A thermoelectric engine drives electrons from a hot to a cold contact against a voltage. In a magnetic field, a third contact stands in for inelastic scattering: on average it exchanges neither particles nor heat. Each coloured arch below is calculated in linear response at a fixed temperature difference, while the load goes from short circuit to open circuit. The black curves are upper limits and aren't needed here.

Which foot of the arches is open circuit? And in which panel does reversing the field change the open-circuit voltage more, and by what factor?

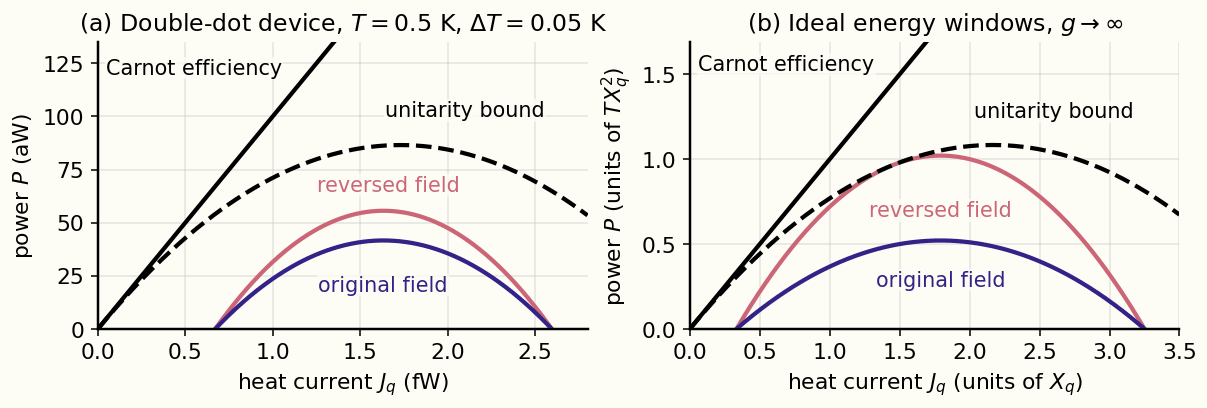

**Line of reasoning**

Power vanishes at both feet, at one for lack of voltage and at the other for lack of current. The heat axis separates them. The conducting levels lie above the chemical potential, so electrons flowing to the cold side carry heat out of the hot contact. Stopping them lowers the heat current: the left foot is open circuit, the right foot short circuit.

For the voltage, compare heights. In linear response the short-circuit current is $I = GV$, with $G$ the conductance and $V$ the open-circuit voltage. The best load takes half of each, so

$$P_{\max}=\tfrac14\,IV=\tfrac14\,GV^2 .$$

Field reversal leaves $G$ unchanged, so the voltage ratio is the square root of the ratio of the summits. In panel (a) the summits stand at about 4 to 3, which gives a factor of about 1.15. In panel (b) the pink summit is nearly twice the blue one, which gives about 1.4. Panel (b), an idealised limit, is the more asymmetric.

The shared feet fit this. Reversal swaps two coefficients: the one by which heat drives current and the one by which voltage drives heat. The heat currents at the feet depend only on their product, but the power depends on the square of the first.

The heat axis in panel (a) counts electronic heat alone. If the hot contact's lattice is heated too, even four phonon modes add about 95 fW, far beyond this axis. Electron correlations are also left out, so the powers and electronic heat currents indicate size only.